# Silver down copper grain boundaries: how far, and in which regime

**Question.** Silver is held at the top of a copper film 500 nm thick at 500 K. How does its depth along the grain boundaries scale, and does Fisher's $t^{1/4}$ law hold before the film is crossed?

## Premises and groups

I take flat, parallel boundaries of width $\delta$, normal to the film and a distance $d$ apart. Silver is dilute and initially absent. It enters at the boundary mouths, held at fixed concentration; the grain faces at $y=0$ are capped. Depth is $y$, and $x$ is the distance into a grain.

Let $g(y,t)$ be the grain concentration at the boundary wall, divided by its value at the mouth. The boundary itself holds $s$ times the wall concentration, with constant $s$. With $w=s\delta$, the balance over the boundary width, with leakage into two grains, is

$$w\,\partial_t g=wD_{gb}\,\partial_y^2g+2D\,\partial_xc\big|_{x=0^+},\qquad \partial_tc=D\,\partial_x^2c .$$

Diffusion along $y$ inside the grains is dropped here; I estimate it below.

As a depth that needs no assumed profile I use the area $M(t)=\int_0^\infty g\,dy$. The quantities $M,t,D,D_{gb},w,d$ contain two dimensions, hence four groups. Measuring $y$ in units of $\sqrt{D_{gb}}$ removes $D_{gb}$ from the equations, so one group drops out:

$$M=\sqrt{D_{gb}t}\;\Phi\!\left(\frac{t}{t_s},\frac dw\right),\qquad t_s=\frac{w^2}{4D}.$$

The time $t_s$ compares storage in the boundary with leakage from it.

## Fisher's depth

Fisher's closure makes two moves. It drops the storage term $w\,\partial_tg$, and it computes the leakage as if the wall had held its present value since $t=0$. For wide grains the lateral profile is then $g\,\mathrm{erfc}[x/(2\sqrt{Dt})]$, with wall gradient $-g/\sqrt{\pi Dt}$. So

$$wD_{gb}\,g''=\frac{2D}{\sqrt{\pi Dt}}\,g,\qquad g=e^{-y/\lambda},$$

$$\boxed{\lambda=(\pi Dt)^{1/4}\left(\frac{s\delta D_{gb}}{2D}\right)^{1/2}=\sqrt{D_{gb}}\,(\pi t_st)^{1/4}}$$

The depth grows as $t^{1/4}$. A larger $D$ shortens it, as $D^{-1/4}$, because the grains drain the boundary faster.

**What the closure costs.** I keep the true history of the wall by a Laplace transform in time. For wide grains $\bar c=\bar g\,e^{-x\sqrt{p/D}}$, which gives

$$\bar g=\frac{e^{-qy}}p,\qquad D_{gb}q^2=p+\sqrt{p/t_s}.$$

Dropping storage leaves $q=p^{1/4}/(\sqrt{D_{gb}}\,t_s^{1/4})$. With $\ell=\sqrt{D_{gb}}(t_st)^{1/4}=\lambda/\pi^{1/4}$, inversion term by term gives

$$g=\sum_{n=0}^{\infty}\frac{(-y/\ell)^n}{n!\,\Gamma(1-n/4)},\qquad M_B=\frac{\ell}{\Gamma(5/4)},$$

where $1/\Gamma$ is zero at the poles of $\Gamma$. With storage still dropped, the $t^{1/4}$ scaling survives the true wall history, while the exponential shape does not:

- The area is $M_B=$ 0.829 $\lambda$, against $\lambda$ for the exponential.
- At $y=\lambda$ the series gives $g=$ 0.310, against $e^{-1}=$ 0.368.
- Deep in the tail, the saddle point of $pt-(y/\ell)(pt)^{1/4}$ gives $\ln g\simeq-3\,(y/4\ell)^{4/3}$, which falls faster than a straight line in $y$.

The sign makes sense. The wall concentration rises with time, so much of the silver has arrived recently, the lateral gradient is steeper than Fisher's, and leakage is stronger.

## Short and long times

I use $\bar M=1/(pq)$ and expand $q$.

**Type C, $t\ll t_s$.** Storage dominates:

$$M=2\sqrt{\frac{D_{gb}t}{\pi}}\left[1-\frac{\sqrt\pi}{4}\sqrt{\frac t{t_s}}+\dots\right].$$

**Type B, $t\gg t_s$, grains still wide.** Leakage dominates, and storage is the correction:

$$M=M_B\left[1-\frac{\Gamma(5/4)}{2\Gamma(3/4)}\sqrt{\frac{t_s}{t}}+\dots\right].$$

The coefficient of $\sqrt{t_s/t}$ is 0.370.

**Type A, $t\gg d^2/D$.** Leakage from neighbouring boundaries meets at mid-grain, where the flux vanishes. This puts a factor $\tanh\!\big(\tfrac d2\sqrt{p/D}\big)$ on the leakage term:

$$D_{gb}q^2=p+\sqrt{\frac p{t_s}}\,\tanh\!\left(\frac d2\sqrt{\frac pD}\right).$$

For small $p$, $\tanh z\simeq z-z^3/3$, and

$$M=2\sqrt{\frac{D_At}{\pi}}\left[1+\frac{d}{d+w}\,\frac{d^2}{48Dt}+\dots\right],\qquad D_A=\frac{w}{w+d}D_{gb}.$$

Coming from the type B side, $\tanh z\simeq1-2e^{-2z}$. The transform of the correction contains $e^{-d\sqrt{p/D}}$, whose saddle point gives the factor $e^{-d^2/(4Dt)}$. Neighbouring boundaries thus enter exponentially weakly at first.

**Crossovers.** I define each one by equating the leading forms of $M$ on its two sides:

$$t_{CB}=\kappa\frac{w^2}{4D},\qquad t_{BA}=\kappa\frac{(w+d)^2}{4D},\qquad \kappa=\left[\frac{\sqrt\pi}{2\Gamma(5/4)}\right]^4 .$$

Here $\kappa=$ 0.914. The type B window spans a factor $(1+d/w)^2$ in time, so it needs $d\gg w$.

| Regime | $t$ | $D_{gb}$ | $w=s\delta$ | $D$ | $d$ |
|---|---|---|---|---|---|
| C | 1/2 | 1/2 | 0 | 0 | 0 |
| B | 1/4 | 1/2 | 1/2 | −1/4 | 0 |
| A, $d\gg w$ | 1/2 | 1/2 | 1/2 | 0 | −1/2 |

The entries are the exponents of the leading depth.

## The other parameters, one at a time

**Segregation and width.** They enter as the product $w$. At fixed $t$ and for $d>2\sqrt{Dt/\kappa}$, small $w$ gives type B and large $w$ gives type C, with the change at $w=2\sqrt{Dt/\kappa}$.

**Grain diffusivity.** Raising $D$ from zero leads through C, B and A, with changes at $D=\kappa w^2/(4t)$ and $D=\kappa(w+d)^2/(4t)$.

**Grain width.** Once $t>t_{CB}$, large $d$ gives B and small $d$ gives A, with the change at $d=2\sqrt{Dt/\kappa}-w$.

**Boundary diffusivity.** A large $D_{gb}$ stretches the depth as $\sqrt{D_{gb}}$. A small one lets the dropped term $D\,\partial_y^2c$ matter. On Fisher's field this term equals $Dc/\lambda^2$. Since $1/\lambda^2\propto t^{-1/2}$, its accumulated relative effect is of order

$$\int_0^t\frac{D\,dt'}{\lambda^2(t')}=\frac{2Dt}{\lambda^2}.$$

The lengths $\lambda$ and $\sqrt{Dt}$ become equal at $D_{gb}=2D\sqrt{Dt}/(\sqrt\pi\,w)$.

**Film thickness.** With a blocking layer at $y=h$, Fisher's equation has the solution

$$g=\frac{\cosh[(h-y)/\lambda]}{\cosh(h/\lambda)},\qquad g(h)=\frac1{\cosh(h/\lambda)}.$$

For a thick film $g(h)\simeq2e^{-h/\lambda}(1-e^{-2h/\lambda})$, twice the value in an endless boundary to leading order. For a thin one $g(h)\simeq1-h^2/(2\lambda^2)$. The change lies at $\lambda=h$, reached at $t_h=h^4/(\pi t_sD_{gb}^2)$.

A type B front inside the film requires $t_h>t_{CB}$, that is

$$h>h_{min}=(\pi\kappa)^{1/4}\,\frac w2\sqrt{\frac{D_{gb}}{D}} .$$

This is the condition I need for the setting.

**Temperature.** Suppose $D_{gb}\propto e^{-Q_{gb}/k_BT}$, $D\propto e^{-Q/k_BT}$ and $s\propto e^{E_s/k_BT}$, with constant prefactors and $\delta$. At fixed time $\lambda\propto e^{-E/k_BT}$ with

$$E=\frac{Q_{gb}-E_s}{2}-\frac Q4 .$$

If $Q>2(Q_{gb}-E_s)$, $E$ is negative and Fisher's depth shrinks on heating.

## Numbers for the film

The transport constants are assumed, so the results belong to a model of silver in copper. At 500 K I assume $\delta=$ 0.5 nm, $s=$ 10, $D_{gb}=$ 10⁻¹⁵ m²/s and $d=$ 500 nm. The anneal lasts 1800 s. I run two assumed grain diffusivities:

- **Tight grains:** $D=$ 10⁻²⁵ m²/s.
- **Leaky grains:** $D=$ 10⁻¹⁸ m²/s, chosen to open a type B window inside the film.

| Quantity | Tight grains | Leaky grains |
|---|---|---|
| $\sqrt{Dt}$ (nm) | 0.0134 | 42.4 |
| $t_{CB}$ (s) | 5.71 × 10⁷ | 5.71 |
| Fisher $\lambda$ (nm) | 2.44 × 10⁴ | 434 |
| $M$ with storage and history, endless boundary (nm) | 1510 | 352 |
| $t_h$ from Fisher's formula (s) | 3.18 × 10⁻⁴ | 3180 |
| $h_{min}$ (nm) | 3.25 × 10⁵ | 103 |

**Tight grains.** The anneal ends before $t_{CB}$, so this is type C. Fisher's formula, used outside its premises, overstates the depth $M$ by a factor 16.1. The type C depth $2\sqrt{D_{gb}t/\pi}$ equals the film thickness after 196 s, long before leakage could slow it. Since $h<h_{min}$, waiting does not help: the film is crossed before the $t^{1/4}$ law begins.

Time $t$ is varied in the plot of the depth $M$ for the leaky grains, in an endless boundary without neighbours, at fixed $D=$ 10⁻¹⁸ m²/s, $D_{gb}=$ 10⁻¹⁵ m²/s and $w=$ 5 nm. The curve bends gradually from the type C line towards the type B line around $t_{CB}$, well before it reaches the film thickness. The tight grains, by contrast, stay close to the type C line until the film is crossed.

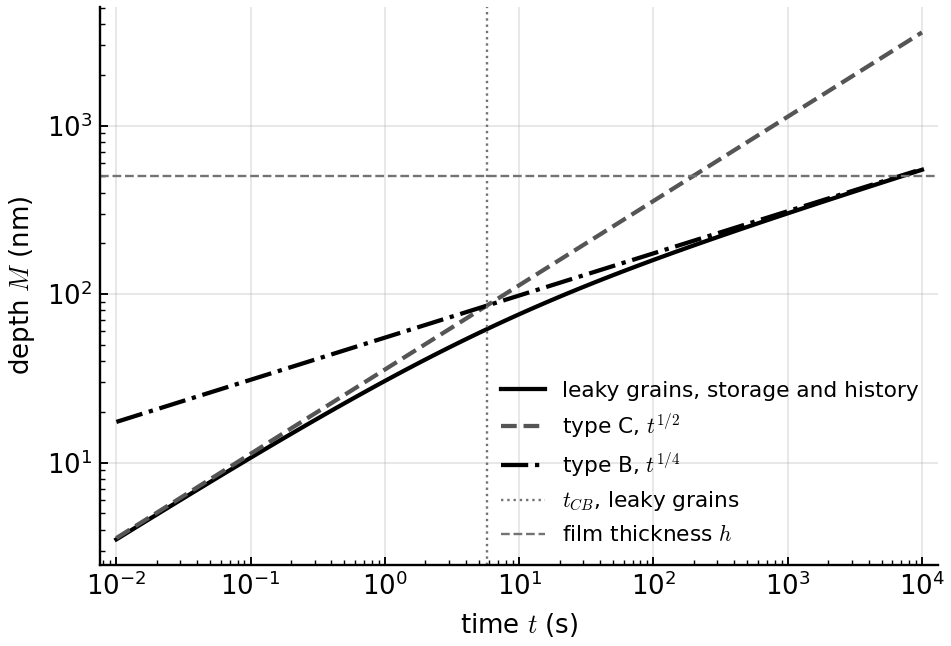

**Leaky grains.** The anneal lies between $t_{CB}$ and $t_{BA}=$ 5.83 × 10⁴ s, and $\lambda<h$. Checking each neglected effect:

- Storage lowers $M$ by 2.2 percent to leading order.
- The exponent $d^2/(4Dt)$ that suppresses the neighbouring boundaries is 34.7.
- The axial estimate $2Dt/\lambda^2$ is 0.019.
- With a blocking layer beneath, Fisher's closure gives $g(h)=$ 0.574; an endless boundary would give 0.316 at the same depth.

For these leaky grains at the end of the anneal, the change to type C would need $w=$ 88.8 nm, and the change to type A would need $d=$ 83.8 nm.

Solving $h=h_{min}$ for the grain diffusivity gives the dividing line between the two cases:

$$D_{min}=\frac{\sqrt{\pi\kappa}}4\,\frac{w^2D_{gb}}{h^2}.$$

With the other assumed values kept, $D_{min}=$ 4.24 × 10⁻²⁰ m²/s. Below it, I use $\sqrt{D_{gb}t}$ for the time to cross this film; above it, a type B window opens before $\lambda$ reaches the far side, and Fisher's $\lambda$ sets the scale in that window while $\lambda<h$ and $2Dt/\lambda^2\ll1$.